**Student:** A 3R-MoS₂ flake of $N$ layers is supposed to give $N^2$ times the second harmonic of one layer. But symmetry tells me which tensor components vanish. How can it fix a dependence on thickness?

**Lecturer:** It needs a further assumption, so let us find where that enters. Take normal incidence along $z$, an undepleted pump, a local electric-dipole response, and layers of symmetry $D_{3h}$ whose response does not change on stacking. Define the harmonic polarisation by $P_i=\varepsilon_0\sum_{jk}\chi_{ijk}E_jE_k$. With $y$ along an armchair direction, the threefold axis and the mirrors leave

$$\chi_{yyy}=-\chi_{yxx}=-\chi_{xxy}=-\chi_{xyx}\equiv\chi .$$

Let a pump of amplitude $E_0$ be polarised at an angle $\phi$ from $y$ towards $x$. The components of $\mathbf P$ along the directions $\phi$ and $\phi+90^\circ$ are

$$P_\parallel=\varepsilon_0\chi E_0^2\cos3\phi,\qquad P_\perp=-\varepsilon_0\chi E_0^2\sin3\phi .$$

Hence $I_\parallel\propto\cos^2 3\phi$. Turning a layer through $\theta$ turns $\mathbf P$ through $3\theta$ without changing its length.

**Student:** Then I add the vectors. A twisted pair with separate intensities $I_a$ and $I_b$ gives a total of $I_a+I_b+2\sqrt{I_aI_b}\cos3\theta$. In 2H stacking, neighbours are turned through $180^\circ$ and cancel in pairs. An odd stack, $D_{3h}$, keeps one layer's amplitude, while an even stack, $D_{3d}$, has an inversion centre and no dipole $\chi^{(2)}$. In 3R stacking the layers are shifted but parallel, so I get $N$ times the amplitude. Is the catch that a 3R stack has the lower symmetry $C_{3v}$?

**Lecturer:** No. The extra components all carry a $z$ index. They either need a field along $z$ or produce a polarisation along $z$, which sends no plane wave along the normal. The catch is that you added with equal weights. You assumed that every layer feels the bare incident field and radiates from one common plane as though the others were absent. That is the assumption of zero optical thickness.

**Student:** Then give me the true weights.

**Lecturer:** Model the flake as a homogeneous slab in vacuum, occupying $|z|<L/2$, with $L=Nd$ and layer spacing $d$. The threefold axis makes its linear response isotropic in the plane. Call the relative in-plane permittivities $\varepsilon_1=n_1^2$ at $\omega$ and $\varepsilon_2=n_2^2$ at $2\omega$, both independent of $N$. Use the time factor $e^{-i\omega t}$ and put $k=\omega/c$. If the pump inside is $E_0u(z)$, the source has amplitude $P=\varepsilon_0\chi E_0^2u^2$, and the harmonic field along it obeys

$$\frac{d^2E}{dz^2}+4k^2\varepsilon_2E=-\frac{4k^2}{\varepsilon_0}P,$$

with outgoing waves on both sides.

Let $v(z)$ be the field set up by a unit wave at $2\omega$ arriving from the detector's side. Multiply the equation by $v$ and integrate by parts twice. Since $v$ solves the source-free equation, the left side reduces to boundary terms. They cancel at the far face, where both waves are outgoing, and give $4ikE_{\rm out}$ at the detector's face. With $s=z/L$ and $\xi=kL$,

$$E_{\rm out}=ik\chi E_0^2\,Nd\,F(\xi),\qquad F=\int_{-1/2}^{1/2}u^2v\,ds .$$

The weight is $u^2v$, and the $N^2$ law is the replacement $F=1$.

**Student:** So this is phase mismatch. Let $\sigma=+1$ for detection in reflection and $\sigma=-1$ for transmission. I put in $u=e^{in_1\xi s}$ and $v=e^{2i\sigma n_2\xi s}$ and find, with $\operatorname{sinc}t=(\sin t)/t$,

$$|F|^2=\operatorname{sinc}^2[(n_1+\sigma n_2)\xi]=1-\tfrac13(n_1+\sigma n_2)^2\xi^2+O(\xi^4).$$

**Lecturer:** Your single-pass waves ignore reflection at the faces. For a unit wave incident on the face $s=-1/2$, continuity of the field and its derivative requires $\partial_su+i\xi u=2i\xi$ there, and $\partial_su=i\xi u$ at $s=1/2$. The solution is

$$u=A_1\cos(n_1\xi s)+iB_1\sin(n_1\xi s),$$

$$A_1=\frac1{\cos(n_1\xi/2)-in_1\sin(n_1\xi/2)},\qquad B_1=\frac1{n_1\cos(n_1\xi/2)-i\sin(n_1\xi/2)} .$$

The replacements $n_1\to n_2$, $\xi\to2\xi$ and $s\to\sigma s$ give $v$, with coefficients $A_2$ and $B_2$. Integrating the products of sines and cosines,

$$F=\tfrac12(A_1^2-B_1^2)A_2S_0+\tfrac14(A_1^2+B_1^2)A_2(S_-+S_+)-\tfrac{\sigma}{2}A_1B_1B_2(S_--S_+),$$

where $S_0=\operatorname{sinc}(n_2\xi)$ and $S_\pm=\operatorname{sinc}[(n_2\pm n_1)\xi]$.

**Student:** I can't see a first correction in that.

**Lecturer:** Expand before integrating. For $|\varepsilon_j|\ge1$ and $|\varepsilon_j|\xi\ll1$,

$$\frac{u}{A_1}=1+i\xi s+\tfrac12(\varepsilon_1-1)\xi^2s-\tfrac12\varepsilon_1\xi^2s^2+O(\xi^3),$$

and likewise for $v/A_2$. Odd powers of $s$ integrate to zero and $s^2$ integrates to $1/12$, so

$$F=A_1^2A_2\left[1-\tfrac1{12}(\varepsilon_1+2\varepsilon_2+1+4\sigma)\xi^2+O(\xi^3)\right].$$

The prefactor is $1+i(\varepsilon_1+\varepsilon_2)\xi+O(\xi^2)$. Therefore

$$|F|^2=1-2\xi\,\operatorname{Im}(\varepsilon_1+\varepsilon_2)+O(\xi^2).$$

In an absorbing flake the first correction is linear in thickness, and the same in both directions.

**Student:** Then I choose a transparent flake. Your linear term becomes a pure phase, and I should get my sinc back.

**Lecturer:** Go to the next order. For real permittivities,

$$|A_1|^2=\frac1{1+(\varepsilon_1-1)\sin^2(n_1\xi/2)}=1-\tfrac14\varepsilon_1(\varepsilon_1-1)\xi^2+O(\xi^4).$$

This factor enters twice, and its partner $|A_2|^2$ enters once, with $2\xi$ for $\xi$. Reversing the sign of $\xi$ conjugates $F$, so $|F|^2$ is even in $\xi$. Collecting terms,

$$|F|^2=1-C_\sigma\xi^2+O(\xi^4),$$

$$\boxed{C_\sigma=\tfrac12\varepsilon_1(\varepsilon_1-1)+\varepsilon_2(\varepsilon_2-1)+\tfrac16(\varepsilon_1+2\varepsilon_2+1+4\sigma).}$$

For $\varepsilon_1=\varepsilon_2=1$ the faces reflect nothing, and we both get $4/3$ in reflection and zero in transmission. But take $\varepsilon_1=\varepsilon_2=\varepsilon>1$. Transmission is then phase matched and your correction vanishes, whereas $C_-=\tfrac12(\varepsilon-1)(3\varepsilon+1)$.

**Student:** What is lost, if the phases match?

**Lecturer:** Field strength. $A_1$ is the pump field at the mid-plane relative to the incident field, and $A_2$ is the weight with which the harmonic escapes from that plane. Both fall below one in modulus. They supply the first two terms of $C_\sigma$, which are quadratic in the permittivities, while your coefficient is linear in them.

**Student:** Still, a few layers are far thinner than the wavelength. How large can this be?

**Lecturer:** Take a pump wavelength of 1550 nm. The compiled lattice constant of 2H-MoS₂ along the stacking axis is 12.294 Å (arXiv:1605.07067), and that cell holds two layers. Assume the same spacing for 3R, so $d=$ 0.615 nm and $kd=$ 0.00249. Assume also $\varepsilon_1=$ 16 and $\varepsilon_2=$ 20. These are parameters of a model, and the numbers that follow belong to that free-standing model flake.

We get $C_+=$ 510.2 and $C_-=$ 508.8. Your coefficient in reflection is 23.9, smaller by a factor of 21. To compare with a monolayer, define the shortfall from the $N^2$ law,

$$D_N=1-\frac{I_N}{N^2I_1}=1-\frac{|F(Nkd)|^2}{|F(kd)|^2}\simeq C_\sigma(kd)^2(N^2-1).$$

In reflection it comes out as follows.

| $N$ | First correction (%) | Unexpanded $F$ (%) | Single-pass sinc (%) |
|---|---|---|---|
| 2 | 0.950 | 0.941 | 0.0446 |
| 3 | 2.53 | 2.48 | 0.119 |
| 5 | 7.60 | 7.15 | 0.356 |
| 10 | 31.4 | 25.0 | 1.46 |

The shortfall passes one tenth between five and six layers. The expansion parameter is $\varepsilon_2\xi$, which reaches 0.50 at ten layers. There the first correction overestimates the shortfall by a factor of 1.26.

The shortfall $D_N$ in reflection is plotted against $N$ for the transparent flake, with $\varepsilon_1=$ 16, $\varepsilon_2=$ 20 and the pump at 1550 nm. The points from the unexpanded $F$ follow the first correction closely up to about five layers and then fall increasingly below it. Your single-pass sinc stays far below both and does not come near one tenth in this range.

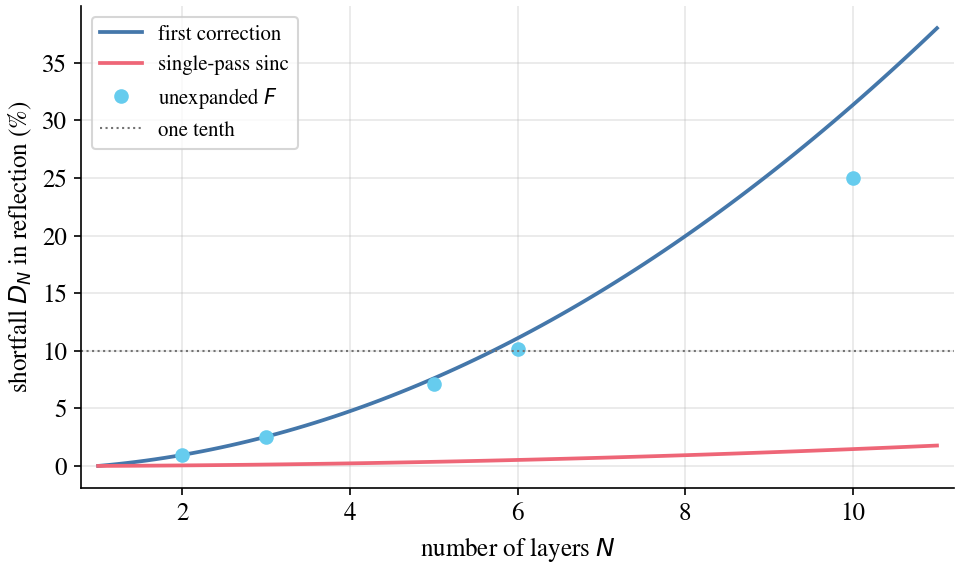

**Student:** And if the harmonic is absorbed?

**Lecturer:** Give $\varepsilon_2$ an assumed imaginary part of 5. The leading term is now $D_N\simeq2kd\,(N-1)\operatorname{Im}\varepsilon_2$, or 2.49 % for each added layer. For a bilayer the unexpanded $F$ gives 3.30 %, against 0.941 % without absorption.

**Student:** Does the six-lobed pattern change as well?

**Lecturer:** No. All layers of the 3R slab have the same direction of $\mathbf P$, and $F$ is a scalar independent of $\phi$. In this model, at any thickness,

$$I_\parallel\propto N^2\,|F(Nkd)|^2\cos^2 3\phi .$$

The angular factor follows from the point group, while the pure $N^2$ law is the limit in which $|F|\to1$.